\section{Maximum bifluoride content of a buffered fluoride residue remover}

A residue remover is prepared from ammonium fluoride and a strong acid. Its fluoride is divided among hydrogen fluoride, HF, the fluoride ion, F$^-$, and the bifluoride ion, HF$_2^-$. Adding acid converts F$^-$ into HF, and bifluoride forms from one of each. Too little acid leaves too little HF, and too much leaves too little F$^-$. The task is to find the largest bifluoride concentration that a fixed amount of total fluoride can supply, the pH at which it occurs, and the acid dose that produces that pH.

\subsection{Premises and conventions}

The derivation uses the following premises.

\begin{enumerate}
\item The solution is homogeneous, at equilibrium and at a fixed temperature. It is considered before contact with the wafer, so no fluoride has been consumed by residues.
\item HF, F$^-$ and HF$_2^-$ are the fluoride-containing species of the model.
\item The solution is ideal: the activity of each solute equals its concentration divided by the standard concentration $c^\circ$ of one mole per litre, and the activity of water is 1.
\item The strong acid HA is fully dissociated, and its anion A$^-$ takes part in no further reaction.
\item All concentrations refer to the final volume of the solution. Comparing different acid doses therefore means comparing solutions with the same total fluoride per final volume.
\end{enumerate}

Square brackets denote concentrations divided by $c^\circ$. They are pure numbers, equal to the concentrations in mol/L, and all equilibrium constants are pure numbers too. The abbreviations are
\begin{equation}
a=[\mathrm{HF}],\qquad b=[\mathrm{F^-}],\qquad p=[\mathrm{HF_2^-}],\qquad h=[\mathrm{H^+}].
\end{equation}
Here H$^+$ stands for the hydrated proton, and $\mathrm{pH}=-\log_{10}h$. The two fluoride equilibria are
\begin{align}
\mathrm{HF}+\mathrm{F^-}&\rightleftharpoons\mathrm{HF_2^-}, & K&=\frac{p}{ab}, \label{eq:K}\\
\mathrm{HF}&\rightleftharpoons\mathrm{H^+}+\mathrm{F^-}, & K_a&=\frac{hb}{a}. \label{eq:Ka}
\end{align}
Each bifluoride ion contains two fluorine atoms, so the total fluoride is
\begin{equation}
T=a+b+2p. \label{eq:T}
\end{equation}
The constants $K$, $K_a$ and $T$ are positive and fixed while the acid dose varies.

\subsection{The upper bound on bifluoride}

The arithmetic mean of two positive numbers is at least their geometric mean. This follows from
\begin{equation}
a+b-2\sqrt{ab}=\left(\sqrt a-\sqrt b\right)^2\ge 0,
\end{equation}
with equality if and only if $a=b$. Equation \eqref{eq:K} gives $\sqrt{ab}=\sqrt{p/K}$. Inserting both statements into the fluoride balance \eqref{eq:T} yields
\begin{equation}
T\ \ge\ 2\sqrt{\frac pK}+2p. \label{eq:bound}
\end{equation}
The right-hand side increases strictly with $p$. An upper limit on the right-hand side is therefore an upper limit on $p$, and the largest $p$ is the one for which \eqref{eq:bound} becomes an equality. Equality requires
\begin{equation}
[\mathrm{HF}]=[\mathrm{F^-}]=y. \label{eq:equal}
\end{equation}

With $a=b=y$ and $p=Ky^2$, the fluoride balance reads
\begin{equation}
T=2y+2Ky^2,\qquad\text{or}\qquad Ky^2+y-\frac T2=0. \label{eq:quad}
\end{equation}
The product of the two roots is negative, so one root is positive and the other negative. A concentration must be positive, which selects
\begin{equation}
y=\frac1K\,\frac{\sqrt{1+2KT}-1}{2}. \label{eq:y}
\end{equation}
The maximum bifluoride concentration is then
\begin{equation}
p_m=Ky^2=\frac T2-y, \label{eq:pm}
\end{equation}
where the second form follows from \eqref{eq:quad}.

The pH follows from \eqref{eq:Ka}. When $a=b$, the ratio $b/a$ is 1 and $h=K_a$, so that
\begin{equation}
\mathrm{pH}_m=\mathrm{p}K_a,\qquad \mathrm{p}K_a=-\log_{10}K_a. \label{eq:pHm}
\end{equation}
The position of the maximum on the pH scale is thus independent of $K$ and of $T$, whereas its height depends on both.

\subsection{Share of the fluoride and dependence on concentration}

It is useful to define
\begin{equation}
s=\sqrt{1+2KT}>1,\qquad\text{so that}\qquad Ky=\frac{s-1}{2},\qquad KT=\frac{(s-1)(s+1)}{2}. \label{eq:s}
\end{equation}
The share of all fluorine atoms that is bound in bifluoride at the maximum is $\varphi=2p_m/T$. By \eqref{eq:pm} and \eqref{eq:s},
\begin{equation}
\varphi=1-\frac{2y}{T}=1-\frac{2Ky}{KT}=1-\frac{2}{s+1}=\frac{s-1}{s+1}. \label{eq:phi}
\end{equation}
This share increases with $s$, and hence with $KT$. A more concentrated solution holds a larger share of its fluoride as bifluoride.

Multiplying numerator and denominator of \eqref{eq:phi} by $s+1$ gives $\varphi=2KT/(s+1)^2$. Since $s>1$, the denominator exceeds 4, and therefore
\begin{equation}
p_m=\frac{\varphi T}{2}=\frac{KT^2}{(s+1)^2}<\frac{KT^2}{4}. \label{eq:upper}
\end{equation}
As $KT\to0$, $s\to1$ and the ratio of $p_m$ to $KT^2/4$ tends to 1. In this limit the maximum grows as the square of the total fluoride. As $KT\to\infty$, $\varphi\to1$ and $p_m/T\to1/2$, which is the stoichiometric limit set by two fluorine atoms per bifluoride ion.

The passage between the two limits is described by the logarithmic derivative. Differentiating \eqref{eq:quad} gives $dT/dy=2(1+2Ky)$ with $1+2Ky=s$, and $p_m=Ky^2$ gives $dp_m/dy=2Ky$. Hence
\begin{equation}
\frac{d\ln p_m}{d\ln T}=\frac{T}{p_m}\,\frac{Ky}{s}
=\frac{T}{ys}=\frac{2(1+Ky)}{s}=\frac{s+1}{s}=1+\frac1s. \label{eq:elastic}
\end{equation}
The exponent lies between one and two. A small relative change in total fluoride, with the pH held at $\mathrm{p}K_a$, changes the bifluoride concentration by a larger relative amount.

The inverse problem asks for the smallest total fluoride that can supply a prescribed bifluoride concentration $p$. The bound \eqref{eq:bound} answers it directly:
\begin{equation}
T_{\min}(p)=2p+2\sqrt{\frac pK}. \label{eq:Tmin}
\end{equation}
The first term is the fluoride inside the bifluoride ions. The second is the free HF and F$^-$ that must coexist with them at equilibrium.

\subsection{Bifluoride away from the best pH}

A dosing tolerance requires the whole pH profile. Let
\begin{equation}
x=\ln\frac{h}{K_a}=(\ln 10)\,(\mathrm{p}K_a-\mathrm{pH}),\qquad g=\sqrt{ab}.
\end{equation}
Equation \eqref{eq:Ka} gives $a/b=h/K_a=e^x$, and therefore
\begin{equation}
a=g\,e^{x/2},\qquad b=g\,e^{-x/2},\qquad p=Kg^2. \label{eq:ab}
\end{equation}
With $c=\cosh(x/2)$, the mean of the two free concentrations is $(a+b)/2=cg$. Half of the fluoride balance becomes
\begin{equation}
Kg^2+cg=\frac T2, \label{eq:gquad}
\end{equation}
whose positive root is
\begin{equation}
g=\frac1K\,\frac{\sqrt{c^2+2KT}-c}{2}. \label{eq:g}
\end{equation}
The pH enters through $c$ alone. Because $\cosh$ is even, the profile $p=Kg^2$ is symmetric about $\mathrm{pH}=\mathrm{p}K_a$.

Inserting the positive root \eqref{eq:g} into $p=Kg^2$ gives the share $2p/T$ of the fluorine atoms bound in bifluoride, which is plotted against $\mathrm{pH}-\mathrm{p}K_a$ with $KT$ held fixed along each curve at the value in its label. All four curves peak at $\mathrm{pH}=\mathrm{p}K_a$ and fall off equally on both sides. A larger $KT$ raises the share without moving the peak.

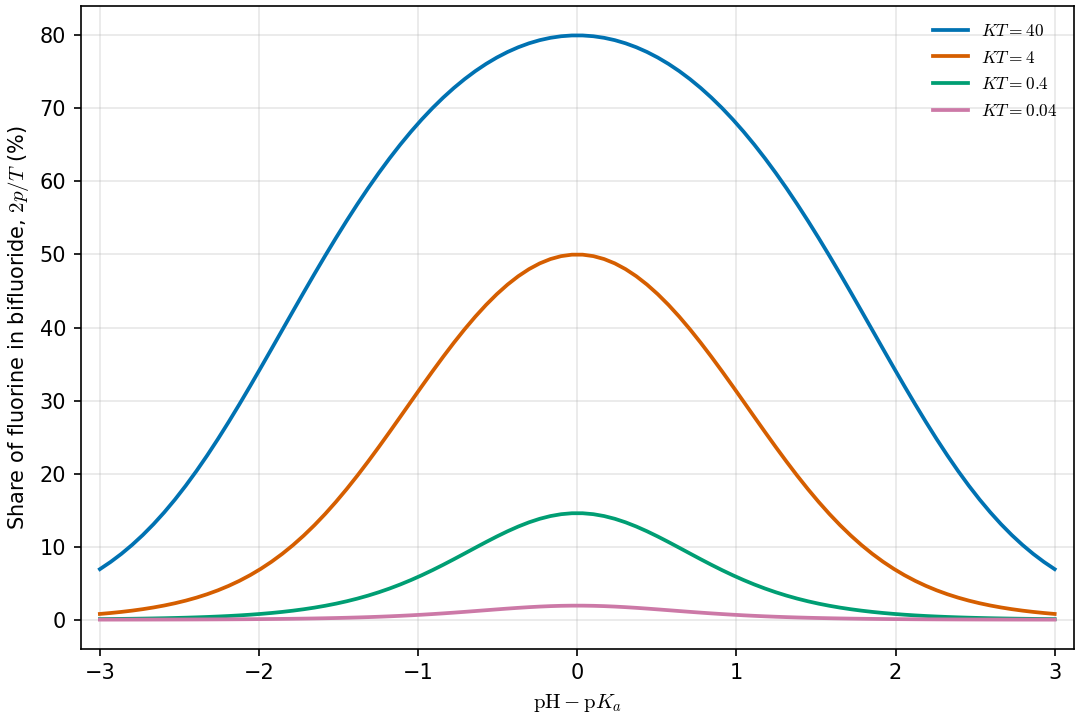

Differentiating \eqref{eq:gquad} with respect to $c$ at fixed $T$ gives $(c+2Kg)\,dg/dc+g=0$, so
\begin{equation}
\frac{dp}{dc}=2Kg\,\frac{dg}{dc}=-\frac{2p}{c+2Kg}<0. \label{eq:dpdc}
\end{equation}
Bifluoride decreases strictly as $c$ grows. The smallest value of $c$ is 1, reached at $x=0$, which confirms the maximum by a second route.

Near the maximum, $c=1+x^2/8+O(x^4)$. At $c=1$ the denominator of \eqref{eq:dpdc} is $1+2Ky=s$. The profile is therefore
\begin{equation}
\frac{p}{p_m}=1-\frac{x^2}{4s}+O(x^4)
=1-\frac{(\ln10)^2}{4s}\,(\mathrm{pH}-\mathrm{p}K_a)^2+\dots \label{eq:curv}
\end{equation}
A larger $KT$ makes $s$ larger and the top of the profile flatter.

The pH window in which at least a fraction $f$ of the maximum is kept, with $0<f<1$, can be found without the expansion. At its edges $p=fp_m$, so $g=\sqrt f\,y$. Solving \eqref{eq:gquad} for $c$ and replacing $T/2$ by $y+Ky^2$ gives
\begin{equation}
c_f=\frac{y+Ky^2-Kfy^2}{\sqrt f\,y}
=\frac{1}{\sqrt f}\left[1+\frac{(1-f)(s-1)}{2}\right]. \label{eq:cf}
\end{equation}
Since $p$ decreases with $c$, the requirement $p\ge fp_m$ is equivalent to $c\le c_f$, or
\begin{equation}
|x|\le X_f=2\,\operatorname{arcosh}c_f,\qquad
|\mathrm{pH}-\mathrm{p}K_a|\le\frac{X_f}{\ln10}. \label{eq:window}
\end{equation}

\subsection{The acid dose}

Let $C=[\mathrm{A^-}]$ be the dose of strong acid. Ammonium fluoride brings equal amounts of nitrogen and fluoride, so that $[\mathrm{NH_4^+}]+[\mathrm{NH_3}]=T$. With the acid constant $K_n=h[\mathrm{NH_3}]/[\mathrm{NH_4^+}]$ of the ammonium ion and the ion product $K_w=h[\mathrm{OH^-}]$ of water,
\begin{equation}
[\mathrm{NH_4^+}]=\frac{Th}{h+K_n},\qquad [\mathrm{OH^-}]=\frac{K_w}{h}.
\end{equation}
Electroneutrality requires
\begin{equation}
h+[\mathrm{NH_4^+}]=[\mathrm{OH^-}]+b+p+C. \label{eq:charge}
\end{equation}
The fluoride balance gives $p=(T-a-b)/2$, and hence
\begin{equation}
b+p=\frac T2-\frac{a-b}{2}.
\end{equation}
Substitution into \eqref{eq:charge} yields the dose as a function of $h$:
\begin{equation}
C(h)=h-\frac{K_w}{h}+\frac{Th}{h+K_n}-\frac T2+\frac{a-b}{2},
\qquad \frac{a-b}{2}=g\sinh\frac x2. \label{eq:dose}
\end{equation}

This function increases strictly with $h$. The first three terms do so by inspection. For the last one, write $r=h/K_a=a/b$ and express the fluoride balance once through $a$ and once through $b$:
\begin{equation}
a\left(1+\frac1r\right)+\frac{2Ka^2}{r}=T,\qquad
b(1+r)+2Krb^2=T. \label{eq:mono}
\end{equation}
In the first equation the left-hand side rises with $a$ and falls with $r$, so $a$ must rise with $r$ to keep the sum at $T$. In the second, the left-hand side rises with both $b$ and $r$, so $b$ must fall. Thus $a-b$ increases with $h$. Moreover, $C(h)\to-\infty$ as $h\to0$ and $C(h)\to\infty$ as $h\to\infty$, because $a-b$ stays between $-T$ and $T$. Every dose $C\ge0$ therefore fixes one pH.

At the maximum, $h=K_a$ and $a=b$. Writing $K_a/(K_a+K_n)=1-K_n/(K_a+K_n)$, the dose becomes
\begin{equation}
C_m=\frac T2+K_a-\frac{K_w}{K_a}-\frac{TK_n}{K_a+K_n}. \label{eq:Cm}
\end{equation}
The maximum can be reached by adding acid to ammonium fluoride if $C_m\ge0$. The leading term has a simple meaning. HF and HF$_2^-$ each carry one proton, and at the maximum
\begin{equation}
a+p=y+Ky^2=\frac T2.
\end{equation}
The fluoride species hold one proton for every two fluorine atoms, whatever the values of $K$ and $T$. The second term of \eqref{eq:Cm} supplies the free protons. The last two terms account for the protons released when water forms OH$^-$ and when NH$_4^+$ forms NH$_3$.

\subsection{Constant activity coefficients}

The ideal-solution premise can be relaxed in one direction. Suppose that the activity coefficients $\gamma_{\mathrm{HF}}$, $\gamma_{\mathrm F}$ and $\gamma_{\mathrm{HF_2}}$ differ from 1 but stay constant while the acid dose varies. Let $K^\circ$ and $K_a^\circ$ be the constants written in activities. The concentrations then obey
\begin{equation}
\frac{p}{ab}=K^\circ\,\frac{\gamma_{\mathrm{HF}}\gamma_{\mathrm F}}{\gamma_{\mathrm{HF_2}}}.
\end{equation}
The right-hand side is constant and takes the place of $K$. The derivation of \eqref{eq:bound} to \eqref{eq:pm} is otherwise unchanged, and the maximum again lies at $[\mathrm{HF}]=[\mathrm{F^-}]$. The pH, now defined through the proton activity $a_{\mathrm H}$, follows from $K_a^\circ=a_{\mathrm H}\gamma_{\mathrm F}b/(\gamma_{\mathrm{HF}}a)$ with $a=b$:
\begin{equation}
\mathrm{pH}_m=\mathrm{p}K_a^\circ+\log_{10}\frac{\gamma_{\mathrm F}}{\gamma_{\mathrm{HF}}}.
\end{equation}
Equality of the two concentrations is thus the more general condition. It coincides with $\mathrm{pH}=\mathrm{p}K_a^\circ$ when $\gamma_{\mathrm F}=\gamma_{\mathrm{HF}}$, and in particular in the ideal solution.

\subsection{Numerical illustration}

Consider a model remover that contains 0.01 mol/L ammonium fluoride in dilute strong acid and obeys the ideal-solution premises. The equilibrium constants are assumed parameters: $K$ = 4, $\mathrm{p}K_a$ = 3.2, $\mathrm{p}K_n$ = 9.2 and $\mathrm{p}K_w$ = 14, where $\mathrm{p}K_n=-\log_{10}K_n$ and $\mathrm{p}K_w=-\log_{10}K_w$. The results below belong to this model.

First, $KT$ = 0.0400 and $s$ = 1.0392. Equation \eqref{eq:y} gives the equal concentrations of HF and F$^-$,

\begin{center}
$y$ = 4.904 mmol/L,
\end{center}

and \eqref{eq:pm} gives the maximum bifluoride concentration,

\begin{center}
$p_m$ = 0.0962 mmol/L, at pH = 3.2.
\end{center}

The fluoride balance closes at 10.00 mmol/L. By \eqref{eq:phi}, bifluoride holds 1.92\,\% of the fluorine atoms. The exponent in \eqref{eq:elastic} is 1.96, so the maximum varies nearly as the square of the total fluoride.

The acid dose from \eqref{eq:Cm} is $C_m$ = 5.63 mmol/L. It consists of 5 mmol/L for the fluoride species and $K_a$, equivalent to 0.631 mmol/L, for the free protons. The last two terms of \eqref{eq:Cm} lower the dose by a fraction 1.8 × 10⁻⁶ of its value.

Finally, let the process require at least 90\,\% of the maximum bifluoride concentration. Equations \eqref{eq:cf} and \eqref{eq:window} allow a pH deviation of 0.290 on either side, which means a pH from 2.91 to 3.49. Because the dose function \eqref{eq:dose} is monotonic, this window corresponds to acid doses from 3.74 to 7.81 mmol/L. Any dose in this interval keeps the bifluoride concentration of the model remover at or above 0.0866 mmol/L.